# Drift-diffusion current of a two-dimensional channel with Fermi statistics

## Question

A transistor has a few-layer InSe channel, modelled as one two-dimensional subband with a small, constant density of states, under a thin Al₂O₃ gate dielectric. Derive its steady drain current in terms of the electron densities at the two channel ends, by two different methods. State what each method assumes, and evaluate the current for the model device specified in part (d).

**Conventions.** The channel has width $W$ and runs from the source at $x=0$ to the drain at $x=L$. The electron density per area is $n(x)$, with $n(0)=n_s$ and $n(L)=n_d$. The elementary charge is $q>0$, the constant mobility is $\mu$, and $C$ is the gate capacitance per area. $D$ is the density of states per area and energy, spin included. The current $I$ is positive when electrons flow from source to drain. A prime denotes $d/dx$.

**Result to be derived.**

$$I=\frac{\mu W}{L}\left\{\left[\frac{q^2}{2C}+\frac{1}{2D}\right](n_s^2-n_d^2)+D(kT)^2\left[B\!\left(\frac{n_s}{DkT}\right)-B\!\left(\frac{n_d}{DkT}\right)\right]\right\}$$

$$B(y)=\int_0^y\frac{t\,dt}{e^t-1}$$

## Common premises

**Electrostatics.** The gate field is taken as vertical at each $x$, and the electron sheet lies at the oxide surface. The sheet charge $-qn$ then shifts the local band edge by $q^2n/C$:

$$E_C(x)=\frac{q^2n(x)}{C}-qU .$$

Energies are measured from the source Fermi level. The effective gate voltage $U$ is the gate voltage less a constant offset, chosen so that $E_C=-qU$ at $n=0$.

**Statistics.** Let $\zeta$ be the local Fermi energy measured from the band edge, and let $\eta=\zeta/kT$. With $\varepsilon$ the kinetic energy,

$$n=\int_0^\infty\frac{D\,d\varepsilon}{1+e^{(\varepsilon-\zeta)/kT}}=DkT\ln(1+e^{\eta}).$$

Define $\nu=n/(DkT)$. Then $\nu=\ln(1+e^\eta)$ and $\eta=\ln(e^\nu-1)$.

**Continuity.** In steady state, without gate leakage, generation or recombination, $I$ is the same at every $x$.

## (a) First derivation: drift, diffusion and the Einstein relation

**Step 1: the flux.** The electron flux per width in the $+x$ direction is the sum of drift and diffusion,

$$j=-\frac{\mu}{q}\,nE_C'-K\,n',$$

where $K$ is the diffusion coefficient.

**Step 2: fix $K$.** In equilibrium $j=0$ and $E_C+\zeta$ is constant, so $E_C'=-(d\zeta/dn)\,n'$. Hence

$$K=\frac{\mu}{q}\,n\frac{d\zeta}{dn}.$$

From $\zeta=kT\ln(e^\nu-1)$,

$$\frac{d\zeta}{dn}=\frac{1}{D}\,\frac{e^\nu}{e^\nu-1}=\frac{1}{D(1-e^{-\nu})}.$$

**Step 3: write the current through $n$ alone.** Since $E_C'=(q^2/C)n'$ and $I=qWj$,

$$I=-\mu W\,n\left[\frac{q^2}{C}+\frac{1}{D(1-e^{-\nu})}\right]n'.$$

**Step 4: integrate along the channel.** As $I$ is constant, integration from $0$ to $L$ gives

$$IL=\mu W\int_{n_d}^{n_s}n\left[\frac{q^2}{C}+\frac{1}{D(1-e^{-\nu})}\right]dn .$$

**Step 5: split the statistical factor.** Use

$$\frac{1}{1-e^{-\nu}}=1+\frac{1}{e^\nu-1}.$$

The terms $q^2/C$ and $1/D$ integrate to the quadratic part of the result. In the remaining term, $n=DkT\,\nu$ and $dn=DkT\,d\nu$, so

$$\frac1D\int_{n_d}^{n_s}\frac{n\,dn}{e^\nu-1}=D(kT)^2\int_{\nu_d}^{\nu_s}\frac{\nu\,d\nu}{e^\nu-1}=D(kT)^2[B(\nu_s)-B(\nu_d)].$$

Division by $L$ gives the stated current.

## (b) Second derivation: momentum balance and gas pressure

This route treats the electrons as a gas subject to friction. It needs neither a diffusion coefficient nor an Einstein relation.

**Step 1: force balance.** Let $v$ be the mean electron velocity, $m$ the effective mass and $\tau$ the momentum relaxation time, with $\mu=q\tau/m$. The friction force per area is $-mnv/\tau=-qnv/\mu$. With the convective momentum flux $mnv^2$ omitted, steady momentum balance reads

$$-P'-nE_C'-\frac{qnv}{\mu}=0,$$

where $P$ is the two-dimensional pressure, a force per length.

**Step 2: a total derivative.** The electrostatic term is

$$nE_C'=\frac{q^2}{C}nn'=\left(\frac{q^2n^2}{2C}\right)'.$$

With $I=qWnv$,

$$I=-\mu W\,\frac{d}{dx}\left[P+\frac{q^2n^2}{2C}\right].$$

Integration over the channel gives

$$I=\frac{\mu W}{L}\left[P_s-P_d+\frac{q^2}{2C}(n_s^2-n_d^2)\right].$$

**Step 3: pressure from momentum flux.** For an isotropic parabolic band, the average of $mv_x^2$ over directions at fixed kinetic energy is $\varepsilon$. Therefore, with $s=\varepsilon/kT$,

$$P=\int_0^\infty\frac{D\,\varepsilon\,d\varepsilon}{1+e^{(\varepsilon-\zeta)/kT}}=D(kT)^2\int_0^\infty\frac{s\,ds}{1+e^{s-\eta}}.$$

**Step 4: reduce the integral.** Because

$$\frac{1}{1+e^{s-\eta}}=-\frac{d}{ds}\ln(1+e^{\eta-s}),$$

integration by parts gives

$$P=D(kT)^2\int_0^\infty\ln(1+e^{\eta-s})\,ds .$$

The boundary term vanishes at both ends. Now set $t=\ln(1+e^{\eta-s})$. Then $dt=-(1-e^{-t})\,ds$, and $t$ runs from $\nu$ down to $0$:

$$P=D(kT)^2\int_0^\nu\frac{t\,dt}{1-e^{-t}}=D(kT)^2\left[\frac{\nu^2}{2}+B(\nu)\right]=\frac{n^2}{2D}+D(kT)^2B(\nu).$$

Insertion of $P_s$ and $P_d$ into Step 2 gives the stated current again.

## (c) What each route assumes

Both routes use the common premises, a uniform temperature $T$, a constant $D$ above one band edge, and a mobility independent of density, field and position.

| Point | First route | Second route |
|---|---|---|
| Transport law | Linear drift plus diffusion | Momentum balance with one relaxation time |
| Link to statistics | The equilibrium relation for $K$ holds locally under bias | Pressure of a local Fermi distribution |
| Band structure | Enters through constant $D$ | Isotropic parabolic band |
| Inertia | Absent from the flux law | $mnv^2$ omitted from the momentum flux |

## (d) Numerical evaluation

**Model device.** The temperature is 300 K, the channel length 1000 nm, the width 5000 nm and the oxide thickness 5 nm. The oxide is modelled as crystalline corundum with its $c$ axis normal to the film. Its static dielectric constant along $c$ is 11.614 (compiled value, Stokey 2021, temperature not stated), taken to apply at the device temperature. The channel has an assumed isotropic effective mass of 0.15 free-electron masses, one valley, and an assumed mobility of 100 cm²/(V s). The bias is $U=$ 0.3 V and $V_D=$ 0.2 V.

**Density of states and capacitance.** With two spin states, $D\,d\varepsilon=2(2\pi k_\parallel\,dk_\parallel)/(2\pi)^2$, where $k_\parallel$ is the in-plane wavenumber. Since $\varepsilon=\hbar^2k_\parallel^2/(2m)$, this gives $D=m/(\pi\hbar^2)$. The capacitance is $C=\epsilon_r\epsilon_0/t_{ox}$, with $\epsilon_r$ the dielectric constant and $t_{ox}$ the oxide thickness.

**End densities.** Each channel end is in equilibrium with its contact, so $E_C+\zeta$ equals $0$ at the source and $-qV_D$ at the drain. With $a=q^2D/C$,

$$a\nu_s+\ln(e^{\nu_s}-1)=\frac{qU}{kT},\qquad a\nu_d+\ln(e^{\nu_d}-1)=\frac{q(U-V_D)}{kT}.$$

**Evaluation of $B$.** Expand $1/(e^t-1)=\sum_{k\ge1}e^{-kt}$ for $t>0$, integrate from $y$ to infinity, and subtract from $B(\infty)=\pi^2/6$:

$$B(y)=\frac{\pi^2}{6}+y\ln(1-e^{-y})-\mathrm{Li}_2(e^{-y}),\qquad \mathrm{Li}_2(z)=\sum_{k\ge1}\frac{z^k}{k^2}.$$

| Quantity | Value |
|---|---|
| $C$ | 0.0206 F/m² |
| $DkT$ | 1.62 × 10¹² cm⁻² |
| $a=q^2D/C$ | 4.88 |
| $\nu_s$, $\nu_d$ | 2.00, 0.764 |
| $n_s$ | 3.24 × 10¹² cm⁻² |
| $n_d$ | 1.24 × 10¹² cm⁻² |
| Quadratic part of $I$ | 3.36 × 10⁻⁵ A |
| $B$ part of $I$ | 1.95 × 10⁻⁶ A |

The model's drain current is **3.56 × 10⁻⁵ A**. The $B$ part supplies 5.50 percent of it.

**Limiting checks.** If $n_s$ and $n_d$ are both much larger than $DkT$, both $B$ values tend to $\pi^2/6$ and their difference tends to zero. The quadratic part remains, with $1/C$ replaced by $1/C+1/(q^2D)$ relative to the purely electrostatic term. If both densities are much smaller than $DkT$ and $CkT/q^2$, then $B(\nu)\to\nu$ and

$$I\to\frac{\mu WkT}{L}(n_s-n_d),$$

which is the diffusion current of a nondegenerate gas.

The full current follows the diffusion limit at low source-end density and approaches the quadratic part at high density; these two limits cross at $n_s=$ 5.51 × 10¹¹ cm⁻². The current is plotted against $n_s$ with $n_d=0$, and the temperature of 300 K, the channel dimensions, the oxide, the mass and the mobility are held at the values of part (d).

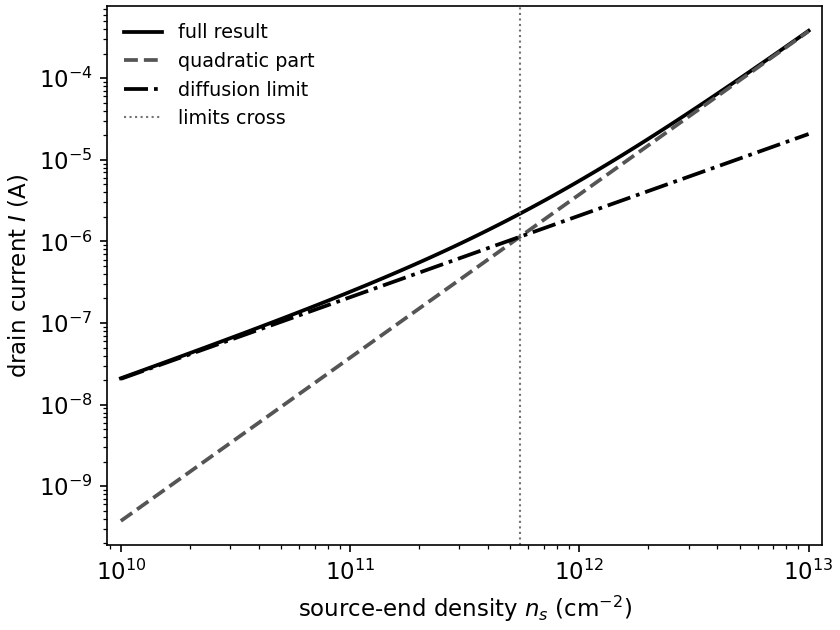

